Dear colleague,

A tungsten spot grown by laser heating can be narrower than the beam that heats it. This problem shows you by how much.

PROBLEM

A continuous laser of power P = 200 mW falls on a thick substrate in a mixture of tungsten hexafluoride and hydrogen. Its intensity is proportional to exp(−r²/w²), where r is the distance from the axis and w = 2 µm is the 1/e radius of the intensity. Far from the spot the temperature is Tₐ = 300 K. The surface reaction WF₆ + 3 H₂ → W + 6 HF thickens the deposit at the rate

v = C exp(−E/(k_B T)),

where T is the local surface temperature and k_B = 8.617 × 10⁻⁵ eV/K.

Take these assumed model parameters: absorbed fraction A = 0.5, thermal conductivity κ = 30 W/(m K), activation energy E = 0.75 eV and prefactor C = 1 cm/s. The numerical results belong to this model.

The substrate is a half-space with constant κ. It absorbs the light at its surface, and its temperature is steady. Conduction into the solid is the sole heat loss, and reaction heat is omitted. The partial pressures are uniform and constant, and growth starts without delay. We treat initial growth, meaning that the deposit changes neither the absorption nor the heat flow, so its thickness is proportional to v(r).

(a) Find the surface temperature and the central growth rate.
(b) Derive the Gaussian approximation to the growth profile and its 1/e radius b.
(c) Compare it with the full profile.
(d) Find the power that minimizes b.

SOLUTION

(a) The absorbed flux, written as a Hankel integral over the wavenumber p, is

q(r) = [AP/(πw²)] exp(−r²/w²) = [AP/(2π)] ∫₀^∞ exp(−p²w²/4) J₀(pr) p dp,

with J₀ the Bessel function. Let z be the depth. The rise ΔT = T − Tₐ obeys Laplace's equation, vanishes far away, and satisfies −κ ∂ΔT/∂z = q at z = 0. Each function J₀(pr) exp(−pz) solves Laplace's equation and carries a surface flux κp J₀(pr). Dividing each component of q by κp therefore gives

ΔT(r,z) = [AP/(2πκ)] ∫₀^∞ exp(−p²w²/4) J₀(pr) exp(−pz) dp.

At the surface the integral yields

ΔT = ΔT₀ f(u), f(u) = exp(−u) I₀(u), u = r²/(2w²),

where I₀ is the modified Bessel function and the peak rise is

ΔT₀ = AP/(2√π κw)
= (0.5 × 0.200 W)/(2√π × 30 W/(m K) × 2.00 × 10⁻⁶ m)
= 470 K.

The peak temperature is Tₚ = Tₐ + ΔT₀ = 770 K. Hence E/(k_B Tₚ) = 11.30, and the central growth rate is

v₀ = 1 cm/s × exp(−11.30) = 124 nm/s.

(b) Define

θ = ΔT₀/Tₚ, β = EΔT₀/(k_B Tₚ²), g = 1 − f(u).

The surface temperature is T = Tₚ(1 − θg), so the full growth profile is

ln(v/v₀) = −(E/k_B)(1/T − 1/Tₚ) = −βg/(1 − θg). (1)

Multiplying the series of exp(−u) and I₀(u) gives g = u − (3/4)u² + O(u³). With s = βu, equation (1) becomes

ln(v/v₀) = −s + (3/4 − θ)s²/β + O(s³/β²).

For β ≫ 1 the first term dominates while s is of order one, which covers the fall of the rate to 1/e. Since s = βr²/(2w²),

v ≈ v₀ exp(−r²/b²),
b = w√(2/β) = w√[2k_B Tₚ²/(EΔT₀)]. (2)

The condition is β = θE/(k_B Tₚ) ≫ 1. It requires E ≫ k_B Tₚ and also a peak rise ΔT₀ ≫ k_B Tₚ²/E. With the data,

β = (0.75 eV × 470 K)/[8.617 × 10⁻⁵ eV/K × (770 K)²] = 6.90,

b = 2 µm × √(2/6.90) = 1.08 µm.

The initial spot thus has 0.54 times the radius of the beam.

(c) Setting (1) equal to −1 gives the 1/e point of the full profile:

f(u) = 1 − 1/(β + θ).

With θ = 0.610 the right side is 0.867, and the numerical root is u = 0.148. The radius is w√(2u) = 1.09 µm, which exceeds b by 1.2 percent. At this radius the surface is 62.6 K cooler than at the centre, while the rise retains 86.7 percent of its peak. This temperature drop suffices to cut the rate by a factor e, and that is the origin of the narrowing.

Farther out, at r = w, equation (1) gives v/v₀ = 0.044 and equation (2) gives 0.032. The Gaussian underestimates the rate there.

The relative growth rate v/v₀ from equations (1) and (2) is plotted against r for P = 200 mW and w = 2 µm, together with the beam intensity and the temperature rise, each divided by its central value. The temperature rise is broader than the beam, yet the rate falls to 1/e at only 0.54 times the beam radius. The two growth curves nearly coincide out to r = b and separate slightly in the tail.

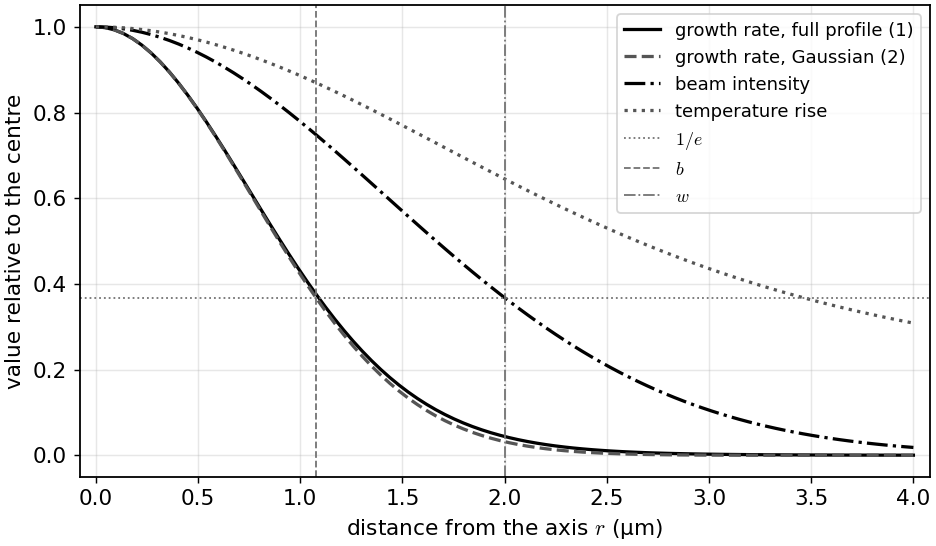

(d) At fixed w, equation (2) makes b² proportional to (Tₐ + ΔT₀)²/ΔT₀. Its derivative with respect to ΔT₀ is 1 − Tₐ²/ΔT₀², so the minimum lies at ΔT₀ = Tₐ. Because ΔT₀ is proportional to P, the required power and the resulting radius are

P_min = 200 mW × (300 K/470 K) = 128 mW,

b_min = w√(8k_B Tₐ/E) = 1.05 µm.

Here β = 7.25, and the central rate is 5.0 nm/s. Lowering the power to P_min reduces b by 2.5 percent and slows the growth by a factor of 25.

The proportionality of ΔT₀ to P also gives you a way to check (2). Differentiating ln v₀ = ln C − E/[k_B(Tₐ + ΔT₀)] gives

d ln v₀/d ln P = EΔT₀/(k_B Tₚ²) = β.

If you measure the local slope of the initial central growth rate against power on logarithmic axes, you obtain β. Equation (2) then predicts b from that slope and the beam radius, without separate values of A, κ or E.